# Emissivity range of opaque silicon under a growing oxide

A narrow-band pyrometer turns thermal radiance into temperature by means of the emissivity $\varepsilon$. During oxidation a transparent film of thickness $d$ grows on the silicon, and interference in the film changes $\varepsilon$ at constant wafer temperature. For an oxide of index $n_1$ on opaque silicon of index $n_s$, with $1<n_1<n_s$, the emissivity at normal incidence oscillates between

$$\varepsilon_{\min}=\frac{4n_s}{(1+n_s)^2}\qquad\text{and}\qquad \varepsilon_{\max}=\frac{4n_1^2n_s}{(n_1^2+n_s)^2}.$$

The period in thickness is $\lambda/(2n_1)$. The minimum belongs to the bare surface, and the first maximum occurs at $d=\lambda/(4n_1)$.

## Model and conventions

- $\lambda$ is the vacuum wavelength and $k=2\pi/\lambda$. The gas has index 1.
- Fields carry the time factor $e^{-i\omega t}$, so a wave travelling towards $+z$ in a medium of index $n$ is $e^{inkz}$. An absorbing medium has index $n+i\kappa$ with $\kappa>0$.
- The layers are flat, uniform and nonmagnetic, and the oxide absorbs nothing.
- The silicon has a small absorption index $\kappa$, which is set to zero at the interfaces. Over the wafer thickness $L$ it still makes the silicon opaque: power decays as $e^{-\alpha L}$ with $\alpha=4\pi\kappa/\lambda$.
- The phase gained in one pass through the oxide is $\delta=n_1kd=2\pi n_1d/\lambda$.

## Route 1: add the reflected waves, then use Kirchhoff's law

Send a wave of unit amplitude from the gas onto the oxide. The Fresnel reflection amplitudes at the gas–oxide and oxide–silicon interfaces are

$$r_{01}=\frac{1-n_1}{1+n_1},\qquad r_{12}=\frac{n_1-n_s}{n_1+n_s}.$$

The amplitudes for crossing the upper interface inwards and outwards are $t_{01}=2/(1+n_1)$ and $t_{10}=2n_1/(1+n_1)$. Their product is $t_{01}t_{10}=1-r_{01}^2$. Seen from inside the oxide, the upper interface reflects with $-r_{01}$.

**Step 1: sum the series.** The first reflected wave has amplitude $r_{01}$. The second has crossed the upper interface twice and has amplitude $t_{01}t_{10}\,r_{12}e^{2i\delta}=(1-r_{01}^2)\,r_{12}e^{2i\delta}$. Each further wave has made one more round trip in the oxide than the one before it, which multiplies the amplitude by $-r_{01}r_{12}e^{2i\delta}$. Hence

$$r=r_{01}+(1-r_{01}^2)\,r_{12}e^{2i\delta}\sum_{m=0}^{\infty}\left(-r_{01}r_{12}e^{2i\delta}\right)^m .$$

The series converges because $|r_{01}r_{12}|<1$, and its sum gives

$$r=\frac{r_{01}+r_{12}e^{2i\delta}}{1+r_{01}r_{12}e^{2i\delta}}.$$

**Step 2: find the absorbed fraction.** The wafer is opaque, so the power that is not reflected is absorbed. Kirchhoff's law equates this absorptance with the emissivity at the same wavelength, direction and polarization:

$$\varepsilon=1-|r|^2=\frac{(1-r_{01}^2)(1-r_{12}^2)}{1+r_{01}^2r_{12}^2+2r_{01}r_{12}\cos2\delta}.$$

**Step 3: locate the extremes.** For $1<n_1<n_s$ both reflection amplitudes are negative, so $r_{01}r_{12}>0$. The denominator is largest at $\cos2\delta=1$, where it equals $(1+r_{01}r_{12})^2$. It is smallest at $\cos2\delta=-1$, where it equals $(1-r_{01}r_{12})^2$.

**Step 4: insert the indices.** The factors are

$$1-r_{01}^2=\frac{4n_1}{(1+n_1)^2},\qquad 1-r_{12}^2=\frac{4n_1n_s}{(n_1+n_s)^2},$$

$$1+r_{01}r_{12}=\frac{2n_1(1+n_s)}{(1+n_1)(n_1+n_s)},\qquad 1-r_{01}r_{12}=\frac{2(n_1^2+n_s)}{(1+n_1)(n_1+n_s)}.$$

The common factors $(1+n_1)^2(n_1+n_s)^2$ cancel, which leaves

$$\varepsilon_{\min}=\frac{16n_1^2n_s}{4n_1^2(1+n_s)^2}=\frac{4n_s}{(1+n_s)^2},\qquad
\varepsilon_{\max}=\frac{16n_1^2n_s}{4(n_1^2+n_s)^2}=\frac{4n_1^2n_s}{(n_1^2+n_s)^2}.$$

**Step 5: read off the thicknesses.** Since $2\delta=4\pi n_1d/\lambda$, the cosine repeats when $d$ grows by $\lambda/(2n_1)$. It first reaches $-1$ at $d=\lambda/(4n_1)$.

## Route 2: follow the thermal radiation out of the silicon

This route computes the emitted radiance itself, without the reflectance seen from the gas.

**Step 1: find the radiance inside the silicon.** Let $I_b$ be the blackbody spectral radiance in vacuum at the wafer temperature. Within a medium of index $n_s$ the equilibrium radiance is $n_s^2I_b$. In local equilibrium the radiance $I$ along a path $s$ therefore obeys

$$\frac{dI}{ds}=\alpha\,(n_s^2I_b-I).$$

For a path that crosses a uniformly hot wafer, the emission that arrives beneath the oxide is

$$I_s=n_s^2I_b\int_0^L\alpha e^{-\alpha y}\,dy=n_s^2I_b\,(1-e^{-\alpha L}),$$

where $y$ is the distance below the oxide. Radiation that enters at the back is weighted by $e^{-\alpha L}$. In the opaque limit $I_s=n_s^2I_b$.

**Step 2: account for refraction.** Near the normal, Snell's law gives $\theta_s=\theta_0/n_s$ for the angles in silicon and gas. A small cone of solid angle $d\Omega_0$ in the gas thus comes from $d\Omega_s=d\Omega_0/n_s^2$ in the silicon. If a fraction $\mathcal T$ of the power passes the oxide outwards, the radiance in the gas is

$$\mathcal T\,n_s^2I_b\,\frac{d\Omega_s}{d\Omega_0}=\mathcal T I_b .$$

Therefore $\varepsilon=\mathcal T$.

**Step 3: solve the wave equation in the oxide.** Let $z$ point outwards, with the silicon at $z<0$, the oxide at $0<z<d$ and the gas at $z>d$. The gas contains the outgoing wave $\tau e^{ik(z-d)}$. At normal incidence the field $E$ and its derivative $E'$ are continuous, so $E(d)=\tau$ and $E'(d)=ik\tau$. The solution of $E''=-n_1^2k^2E$ with these values is

$$E(z)=\tau\left[\cos n_1k(d-z)-\frac{i}{n_1}\sin n_1k(d-z)\right].$$

At the silicon surface this gives

$$E(0)=\tau\left(\cos\delta-\frac{i}{n_1}\sin\delta\right),\qquad \frac{E'(0)}{ik}=\tau\left(\cos\delta-in_1\sin\delta\right).$$

**Step 4: match to the silicon.** There the field is $e^{in_skz}+\rho e^{-in_skz}$, so $E(0)=1+\rho$ and $E'(0)/(ik)=n_s(1-\rho)$. The combination $n_sE(0)+E'(0)/(ik)$ removes $\rho$:

$$2n_s=\tau\left[(1+n_s)\cos\delta-i\left(n_1+\frac{n_s}{n_1}\right)\sin\delta\right].$$

**Step 5: compare the power flows.** The power carried by a wave is proportional to its index times the squared amplitude. Thus $\mathcal T=|\tau|^2/n_s$, and

$$\varepsilon=\frac{4n_s}{(1+n_s)^2\cos^2\delta+\left(n_1+n_s/n_1\right)^2\sin^2\delta}.$$

**Step 6: locate the extremes.** The denominator is a weighted mean of two squares. Their roots differ by

$$(1+n_s)-\left(n_1+\frac{n_s}{n_1}\right)=\frac{(n_1-1)(n_s-n_1)}{n_1},$$

which is positive for $1<n_1<n_s$. The emissivity therefore rises with $\sin^2\delta$. At $\sin^2\delta=0$ it equals $4n_s/(1+n_s)^2$. At $\sin^2\delta=1$ it equals $4n_s/(n_1+n_s/n_1)^2=4n_1^2n_s/(n_1^2+n_s)^2$. The function $\sin^2\delta$ repeats when $\delta$ grows by $\pi$, which is a thickness of $\lambda/(2n_1)$, and first reaches 1 at $d=\lambda/(4n_1)$.

## Worked example: a pyrometer at 1000 °C

Take a model wafer of heavily doped silicon at 1000 °C, viewed at $\lambda=$ 2700 nm. The assumed indices are $n_s=$ 3.6 for the silicon and $n_1=$ 1.4 for the oxide. The assumed absorption index of the silicon is $\kappa=$ 0.02, and the wafer is 0.7 mm thick. Then $\alpha L=$ 65.2, and the factor $e^{-\alpha L}$ is 5.0 × 10⁻²⁹.

The model emissivity ranges from 0.681 to 0.913. Its period is 964 nm of oxide, and the first maximum lies at 482 nm.

The emissivity climbs from its bare-surface value to the first maximum at $d=\lambda/(4n_1)$ and is back at the bare-surface value at $d=\lambda/(2n_1)$. The figure shows $\varepsilon$ against the oxide thickness $d$, with $\lambda=$ 2700 nm, $n_s=$ 3.6 and $n_1=$ 1.4 held fixed. The horizontal lines mark $\varepsilon_{\min}$ and $\varepsilon_{\max}$, between which the oscillation continues as the oxide grows.

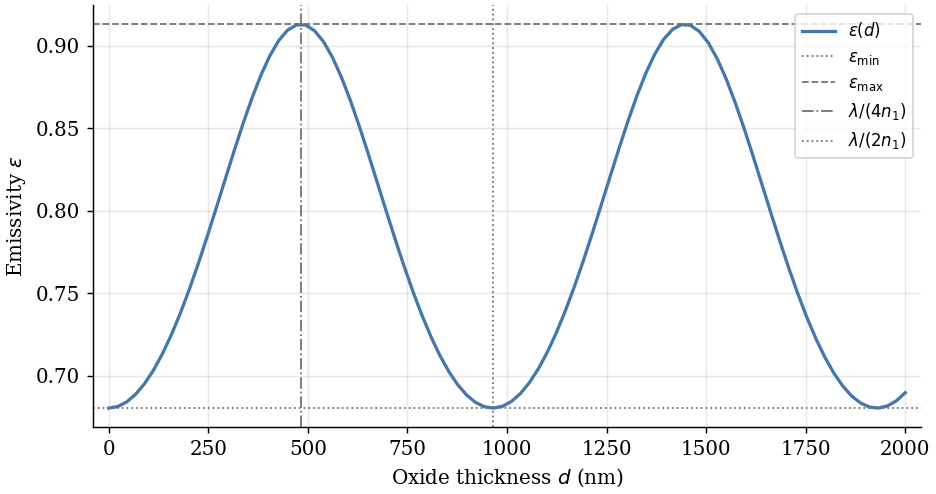

Suppose the pyrometer is set to the bare-surface value $\varepsilon_{\min}$ and receives no radiation except the wafer's emission. Planck's law makes $I_b$ proportional to $1/(e^x-1)$, with $x=hc/(\lambda k_BT)$. The indicated temperature $T'$ follows from

$$\frac{\varepsilon_{\min}}{e^{x'}-1}=\frac{\varepsilon}{e^x-1},\qquad x'=\ln\left[1+\frac{\varepsilon_{\min}}{\varepsilon}(e^x-1)\right],\qquad T'=\frac{hc}{\lambda k_Bx'}.$$

| Oxide thickness | $d$ (nm) | Emissivity | Indicated temperature (°C) |
|---|---:|---:|---:|
| $0$ | 0 | 0.681 | 1000.0 |
| $\lambda/(8n_1)$ | 241 | 0.780 | 1042.1 |
| $\lambda/(4n_1)$ | 482 | 0.913 | 1094.3 |
| $\lambda/(2n_1)$ | 964 | 0.681 | 1000.0 |

At the first maximum the model pyrometer reads 94.3 K too high. A controller that holds this reading constant would lower the true wafer temperature as the oxide approaches $\lambda/(4n_1)$.

## What a small absorption index changes

Replace $n_s$ by $n_s+i\kappa$ in the reflection amplitude of Route 1. At $d=0$ and at $d=\lambda/(4n_1)$ the amplitude becomes, respectively,

$$r=\frac{1-n_s-i\kappa}{1+n_s+i\kappa},\qquad r=\frac{n_s+i\kappa-n_1^2}{n_s+i\kappa+n_1^2}.$$

The emissivities $1-|r|^2$ at these two thicknesses are

$$\frac{4n_s}{(1+n_s)^2+\kappa^2},\qquad \frac{4n_1^2n_s}{(n_1^2+n_s)^2+\kappa^2}.$$

The correction is thus of second order in $\kappa$. In the model it lowers the bare-surface emissivity by a fraction 1.9 × 10⁻⁵.

The position of the maximum changes in first order. Writing $r_{12}=-|r_{12}|e^{i\varphi}$ gives

$$\tan\varphi=\frac{2n_1\kappa}{n_s^2+\kappa^2-n_1^2}.$$

The interference term becomes $\cos(2\delta+\varphi)$, so the first maximum moves to $d=(1-\varphi/\pi)\,\lambda/(4n_1)$. In the model this shift is 0.78 nm towards thinner oxide.

## What each route assumes

**Both routes** assume normal incidence, one wavelength, flat uniform layers, a lossless oxide, and $1<n_1<n_s$. They set $\kappa$ to zero at the interfaces and keep both indices constant while the oxide grows.

**Route 1** assumes that the wafer transmits nothing, so that absorptance is $1-|r|^2$. It also assumes Kirchhoff's law for the whole oxidized wafer, which requires local thermal equilibrium at one temperature and reciprocal materials. The place where the radiation originates does not enter.

**Route 2** assumes local thermal equilibrium inside the silicon, a uniform temperature over the depth that supplies the radiation, and $\alpha L\gg1$. Emission from different depths is taken as mutually incoherent, so radiances add. Each wave remains coherent across the oxide, so its field obeys the wave equation there. Kirchhoff's law enters through the emission of the bulk silicon, and the oxide enters through its outward transmission.